**Student:** My SU-8 film is 50 µm thick and bakes at 95 °C until a fraction 0.05 of its solvent remains. How does the bake time respond if I double the thickness, cool the hotplate to 85 °C, or start with twice the solvent? I'd guess double, almost unchanged, and double.

**Lecturer:** First, the model. The thickness $h$ and diffusivity $D$ are constant, and the initial concentration $c_0$ is uniform. The substrate at $z=0$ is impermeable, and the surface at $z=h$ is held at zero solvent. Then $\partial_t c=D\,\partial_z^2c$ has modes $\cos(k_nz)\,e^{-k_n^2Dt}$ with $k_n=(2n+1)\pi/(2h)$. Projecting $c_0$ onto them and averaging over the film gives the remaining fraction

$$f(t)=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\,e^{-(2n+1)^2\pi^2Dt/(4h^2)}.$$

The higher terms decay faster, so at late times

$$f\simeq\frac{8}{\pi^2}e^{-t/\tau},\qquad \tau=\frac{4h^2}{\pi^2D},\qquad t=\tau\ln\frac{8}{\pi^2f}.$$

With an assumed $D=$ 3 µm²/s at 95 °C, $\tau=$ 338 s and $t=$ 941 s.

### Double the thickness

**Student:** Twice the solvent must leave. Why isn't that twice the time?

**Lecturer:** At equal concentrations, the thicker film also has half the gradient, hence half the flux. Twice the amount leaving at half the rate takes four times as long. The formula agrees: $t\propto h^2$ at fixed $f$, so 100 µm needs 3760 s.

**Student:** And if I keep the old bake time?

**Lecturer:** The residue rises, because the exponent $t/\tau$ falls to a quarter:

$$f'=\frac{8}{\pi^2}\left(\frac{\pi^2f}{8}\right)^{1/4}.$$

That is 0.404, or 8.08 times the original residue.

### Cool the hotplate

**Student:** The absolute temperature drops by a fraction of just 0.027. Surely the time barely moves.

**Lecturer:** Let $D\propto e^{-E/(k_BT)}$, with an assumed $E=$ 0.8 eV. Cooling lowers $D$, so the time rises. Since $t\propto1/D$,

$$\frac{d\ln t}{d\ln T}=-\frac{E}{k_BT}.$$

At 95 °C, a small fractional temperature change is therefore amplified 25.2 times. For the full step,

$$\frac{t'}{t}=\exp\left[\frac{E}{k_B}\left(\frac1{T'}-\frac1T\right)\right].$$

This ratio is 2.02, and the bake takes 1900 s.

### Double the initial solvent

**Student:** Here I insist: twice the solvent, same thickness, twice the time.

**Lecturer:** Doubling $c_0$ doubles every flux too, so the time to a given *fraction* is unchanged. If you want the same final *amount*, the target fraction must be halved. That costs one extra halving of the late-time decay:

$$t'-t=\tau\ln2.$$

The extra time is 234 s, giving 1170 s in total, a factor of 1.25.

The line for doubled solvent runs parallel to the original one, higher by $\tau\ln2$ at every target. The plot shows the late-time bake time against the target fraction $f$, with each change made separately to the 50 µm film at 95 °C, for $D=$ 3 µm²/s at that temperature and $E=$ 0.8 eV; for doubled solvent, $f$ still refers to the original initial amount. Doubling the thickness or cooling the hotplate instead multiplies the time, which makes the line steeper.

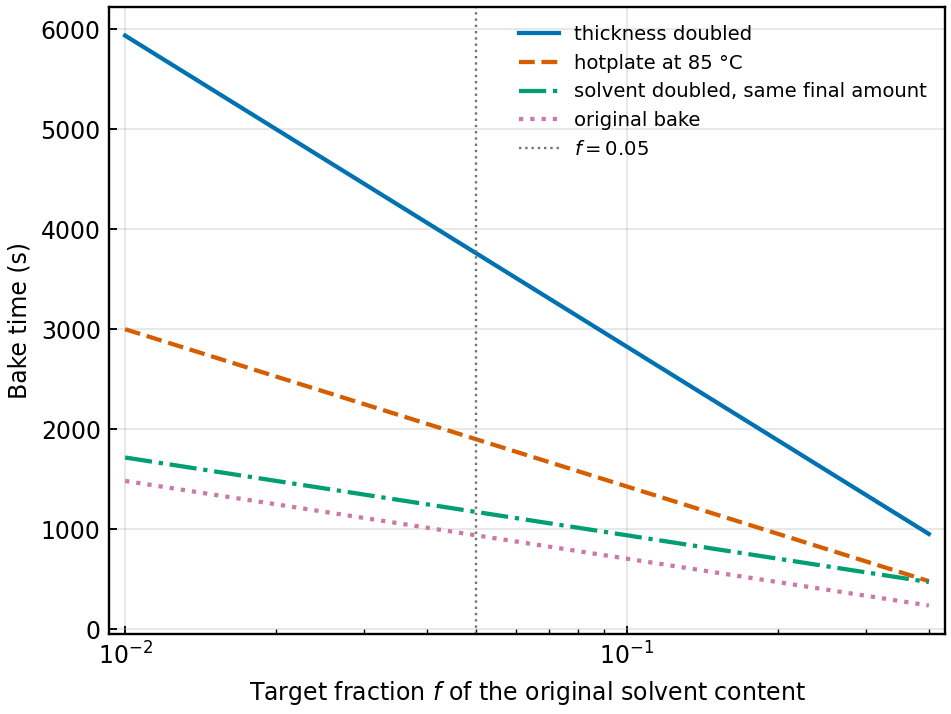

**Student:** You used the late-time term throughout. Does the sum change these answers?

**Lecturer:** For the residues used here, the full series changes the fraction at fixed time, or the time at fixed fraction, by less than one part in a thousand. The bake times respond as follows:

| Change | Target | Time factor |
|---|---|---|
| Thickness doubled | same fraction | 4 |
| Hotplate at 85 °C | same fraction | 2.02 |
| Initial solvent doubled | same amount | 1.25 |